\section*{Gas pressure generated in a sealed SiC/SiO$_2$ interface}

\subsection*{1. Reaction, premises and conventions}

A closed cavity at a buried interface is bounded by pure SiC on one side and pure SiO$_2$ on the other. The two condensed phases react to form gas:
\begin{equation}
\mathrm{SiC}+2\,\mathrm{SiO_2}\rightleftharpoons 3\,\mathrm{SiO(g)}+\mathrm{CO(g)} .
\label{eq:reaction}
\end{equation}
The task is to find the equilibrium gas pressure $P$ in the cavity and to decide whether this pressure can enlarge it. The derivation rests on four premises.

\begin{enumerate}
\item The cavity contains no gas at the start. Reaction (\ref{eq:reaction}) is the sole source and sink of gas, and no gas leaks out or dissolves.
\item SiC and SiO$_2$ stay pure, and some of each remains at equilibrium. Their molar volumes are set to zero beside that of the gas, so their chemical potentials do not depend on pressure.
\item The gas is an ideal mixture at the uniform temperature $T$.
\item The reaction is fast compared with the motion of the cavity walls, so the gas is at equilibrium at each cavity volume $V$.
\end{enumerate}

The standard pressure is $p^\circ=$ 1 bar. The equilibrium constant $K$ is dimensionless and belongs to reaction (\ref{eq:reaction}) with the coefficients written there. Multiplying all coefficients by a factor $m$ would replace $K$ by $K^m$, so a tabulated constant must first be converted to these coefficients.

\subsection*{2. The material balance fixes the composition}

Let $\xi$ be the extent of reaction in moles. Since the cavity was free of gas at $\xi=0$, the amounts of gas are
\begin{equation}
n_{\mathrm{SiO}}=3\xi,\qquad n_{\mathrm{CO}}=\xi,\qquad n=n_{\mathrm{SiO}}+n_{\mathrm{CO}}=4\xi .
\label{eq:moles}
\end{equation}
The mole fractions are therefore $3/4$ for SiO and $1/4$ for CO. They do not depend on $\xi$, $T$ or $V$. The reverse reaction removes the gases in the same 3:1 ratio, so the composition is kept when the cavity changes its volume.

With the ideal gas law, the total pressure $p$ at extent $\xi$ and the partial pressures are
\begin{equation}
p=\frac{4\xi RT}{V},\qquad p_{\mathrm{SiO}}=\frac{3}{4}\,p,\qquad p_{\mathrm{CO}}=\frac{1}{4}\,p .
\label{eq:partial}
\end{equation}

\subsection*{3. Equilibrium fixes the pressure}

At fixed $T$ and $V$ the Helmholtz energy $F$ is a minimum at equilibrium. An advance $d\xi$ of the reaction changes it by
\begin{equation}
dF=\left(3\mu_{\mathrm{SiO}}+\mu_{\mathrm{CO}}-\mu_{\mathrm{SiC}}-2\mu_{\mathrm{SiO_2}}\right)d\xi .
\label{eq:dF}
\end{equation}
By the second premise, the condensed phases have their standard chemical potentials. Each gas obeys
\begin{equation}
\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}.
\label{eq:mu}
\end{equation}
Collect the standard terms in the standard reaction Gibbs energy and define $K$ from it:
\begin{equation}
\Delta G^\circ=3\mu^\circ_{\mathrm{SiO}}+\mu^\circ_{\mathrm{CO}}-\mu^\circ_{\mathrm{SiC}}-2\mu^\circ_{\mathrm{SiO_2}},\qquad
K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\label{eq:K}
\end{equation}
Equation (\ref{eq:dF}) then becomes
\begin{equation}
\frac{dF}{d\xi}=RT\ln\left[\frac{1}{K}\left(\frac{p_{\mathrm{SiO}}}{p^\circ}\right)^3\frac{p_{\mathrm{CO}}}{p^\circ}\right].
\label{eq:affinity}
\end{equation}

Introduce the scaled CO pressure $y=p_{\mathrm{CO}}/p^\circ=\xi RT/(Vp^\circ)$. Since $p_{\mathrm{SiO}}/p^\circ=3y$, the product of pressures is $(3y)^3y=27y^4$, and
\begin{equation}
\frac{dF}{d\xi}=RT\ln\frac{27y^4}{K},\qquad
\frac{d^2F}{d\xi^2}=\frac{4RT}{\xi}>0 .
\label{eq:slope}
\end{equation}
The first derivative is negative for small $y$, so the reaction starts forward in the empty cavity. It vanishes at one positive value of $y$, and the positive second derivative makes this point the minimum:
\begin{equation}
27y^4=K\quad\Longrightarrow\quad y=\left(\frac{K}{27}\right)^{1/4}.
\label{eq:y}
\end{equation}
The total pressure is four times the CO pressure. Hence
\begin{equation}
P=4p^\circ\left(\frac{K}{27}\right)^{1/4},\qquad
p_{\mathrm{SiO}}=\frac{3P}{4},\qquad p_{\mathrm{CO}}=\frac{P}{4}.
\label{eq:main}
\end{equation}
The cavity volume has dropped out. A larger cavity needs more reacted material to reach equilibrium, but it reaches the same pressure.

Integrating equation (\ref{eq:slope}) from zero extent gives the free energy released:
\begin{equation}
F(\xi)-F(0)=\xi RT\left[\ln\frac{27y^4}{K}-4\right].
\label{eq:Fint}
\end{equation}
At equilibrium the logarithm is zero, so $F(\xi)-F(0)=-4\xi RT=-PV$.

\subsection*{4. The same point on a volatility diagram}

Plot $\log_{10}(p_{\mathrm{CO}}/p^\circ)$ against $\log_{10}(p_{\mathrm{SiO}}/p^\circ)$ at fixed temperature. Coexistence of SiC and SiO$_2$ requires the argument of the logarithm in equation (\ref{eq:affinity}) to be one, which gives a line of slope $-3$:
\begin{equation}
\log_{10}\frac{p_{\mathrm{CO}}}{p^\circ}=\log_{10}K-3\log_{10}\frac{p_{\mathrm{SiO}}}{p^\circ}.
\label{eq:line}
\end{equation}
The material balance $p_{\mathrm{CO}}=p_{\mathrm{SiO}}/3$ gives a line of slope $+1$:
\begin{equation}
\log_{10}\frac{p_{\mathrm{CO}}}{p^\circ}=\log_{10}\frac{p_{\mathrm{SiO}}}{p^\circ}-\log_{10}3 .
\label{eq:balance}
\end{equation}
With $p_{\mathrm{CO}}/p^\circ=y$ and $p_{\mathrm{SiO}}/p^\circ=3y$, the lines cross where $27y^4=K$, hence at $p_{\mathrm{SiO}}/p^\circ=3(K/27)^{1/4}$, in agreement with equation (\ref{eq:main}).

The crossing point has a further property. Let $s=p_{\mathrm{SiO}}/p^\circ$. Along the coexistence line the total pressure of SiO and CO is
\begin{equation}
\frac{p_{\mathrm{tot}}}{p^\circ}=s+\frac{K}{s^3},\qquad
\frac{d}{ds}\left(s+\frac{K}{s^3}\right)=1-3\frac{K}{s^4}.
\label{eq:min}
\end{equation}
The derivative increases with $s$ and vanishes where $s^4/K=3$, that is, at $s=3(K/27)^{1/4}$, so the total pressure is lowest there. The initially gas-free cavity thus has the lowest total pressure of SiO and CO at which both condensed phases can coexist with the gas. If the cavity had been sealed with some extra CO or extra SiO, and both condensed phases remained, its equilibrium pressure would be higher than $P$.

\subsection*{5. Temperature dependence}

Take the standard reaction enthalpy $\Delta H^\circ>0$ and entropy $\Delta S^\circ$ as constants over the temperature range considered. Then $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, and equation (\ref{eq:main}) gives
\begin{equation}
\ln\frac{P}{p^\circ}=\ln4-\frac{\ln27}{4}+\frac{1}{4}\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right),\qquad
\frac{d\ln P}{dT}=\frac{\Delta H^\circ}{4RT^2}.
\label{eq:temperature}
\end{equation}
The pressure rises with temperature. The factor $1/4$ appears because one unit of reaction produces four moles of gas.

\subsection*{6. When can the cavity grow?}

Let the surroundings exert the external pressure $p_{\mathrm{ext}}$. Let $E(V)$ be the mechanical free energy stored reversibly in the walls and interfaces, and define the mechanical resisting pressure as $p_{\mathrm m}=dE/dV$. Inertia is neglected. When the volume increases by $dV$, the work of the gas supplies the work against the surroundings, the stored energy and the dissipated energy $\delta D$:
\begin{equation}
P\,dV=p_{\mathrm{ext}}\,dV+p_{\mathrm m}\,dV+\delta D .
\label{eq:work}
\end{equation}
The walls are taken to dissipate energy whenever they move, so $\delta D>0$. Dividing by $dV>0$ gives the necessary condition for growth:
\begin{equation}
P>p_{\mathrm r},\qquad p_{\mathrm r}=p_{\mathrm{ext}}+p_{\mathrm m}.
\label{eq:growth}
\end{equation}

For an explicit $p_{\mathrm m}$, consider a hemispherical cavity of radius $r$ that sits on flat, rigid SiC and extends into a thick layer of viscous SiO$_2$. The oxide stores no elastic energy, and its surface energy against the gas is $\gamma$. The SiC/gas and SiC/SiO$_2$ interfaces are given equal energies, so exchanging one for the other at the base costs nothing. With $E=2\pi r^2\gamma$ and $V=2\pi r^3/3$, up to a constant in $E$,
\begin{equation}
p_{\mathrm m}=\frac{dE/dr}{dV/dr}=\frac{4\pi r\gamma}{2\pi r^2}=\frac{2\gamma}{r}.
\label{eq:laplace}
\end{equation}

The temperature at which $P$ equals a given $p_{\mathrm r}$ follows by setting $K=27(p_{\mathrm r}/4p^\circ)^4$:
\begin{equation}
T_{\mathrm r}=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln\left[27\left(p_{\mathrm r}/4p^\circ\right)^4\right]},
\label{eq:threshold}
\end{equation}
provided the denominator is positive. Since $P$ rises with temperature, growth against a temperature-independent $p_{\mathrm r}$ requires $T>T_{\mathrm r}$.

\subsection*{7. Numerical illustration}

Consider a model SiC/SiO$_2$ interface at 1700 K under an external pressure of 0.1 bar. The assumed reaction parameters are $\Delta H^\circ=$ 1420 kJ/mol and $\Delta S^\circ=$ 670 J/(mol K), per mole of reaction (\ref{eq:reaction}). The cavity has an assumed radius $r=$ 0.1 mm, and the oxide has an assumed surface energy $\gamma=$ 0.3 N/m. The results below belong to this model.

\emph{Equilibrium constant.} The standard reaction Gibbs energy is $\Delta G^\circ=$ 281 kJ/mol, and equation (\ref{eq:K}) gives $K=$ 2.32 × 10⁻⁹.

\emph{Gas pressure.} Equation (\ref{eq:main}) gives $P=$ 0.0122 bar, made up of 0.00914 bar of SiO and 0.00305 bar of CO.

\emph{Resisting pressure.} Equation (\ref{eq:laplace}) gives $p_{\mathrm m}=$ 0.0600 bar, so that $p_{\mathrm r}=$ 0.160 bar.

\emph{Decision.} The gas pressure is below the external pressure alone. Since $p_{\mathrm m}=2\gamma/r$ is positive, a hemispherical cavity of any radius fails condition (\ref{eq:growth}) at this temperature. The reaction fills the cavity with gas but cannot enlarge it.

\emph{Margin in the thermochemical input.} By equation (\ref{eq:main}), $P$ varies as $\exp(-\Delta G^\circ/4RT)$. To raise $P$ to the external pressure at the same temperature, $\Delta G^\circ$ would have to be lower by $4RT\ln(p_{\mathrm{ext}}/P)=$ 119 kJ/mol.

\emph{Margin in temperature.} With $p_{\mathrm r}=p_{\mathrm{ext}}$, equation (\ref{eq:threshold}) gives 1856 K. Up to this temperature no hemispherical cavity in the model can grow, whatever its radius. For the cavity with the radius stated above, the full resisting pressure raises the threshold to 1894 K.

The gas pressure $P$ is compared with the external pressure $p_{\mathrm{ext}}=$ 0.1 bar and the full resisting pressure $p_{\mathrm r}$ as the temperature varies, with $\Delta H^\circ=$ 1420 kJ/mol, $\Delta S^\circ=$ 670 J/(mol K), $r=$ 0.1 mm and $\gamma=$ 0.3 N/m held fixed. At 1700 K the curve lies below both levels. On heating it crosses $p_{\mathrm{ext}}$ first and then $p_{\mathrm r}$, at the two threshold temperatures just found.

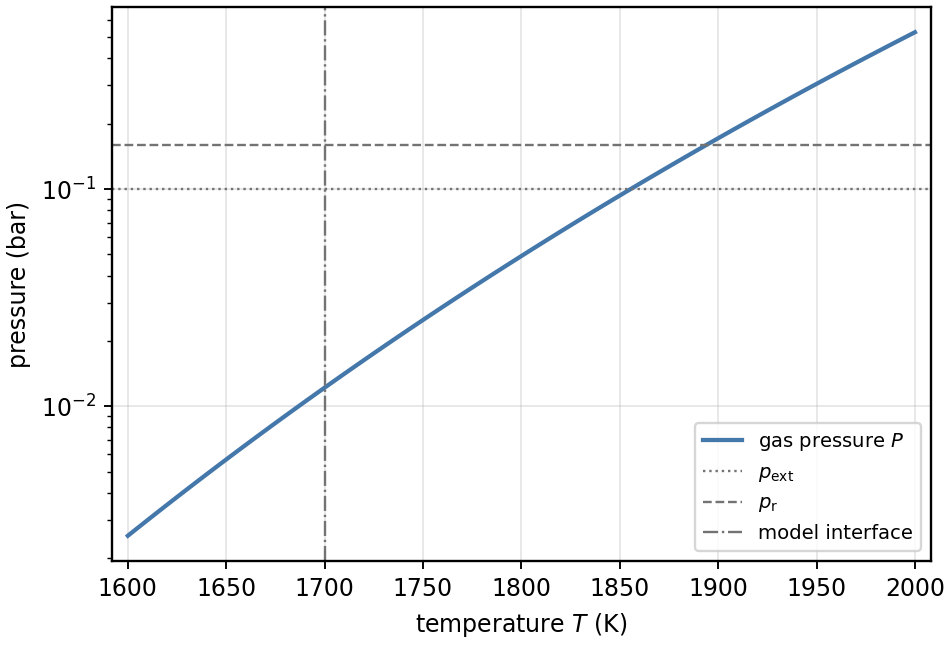

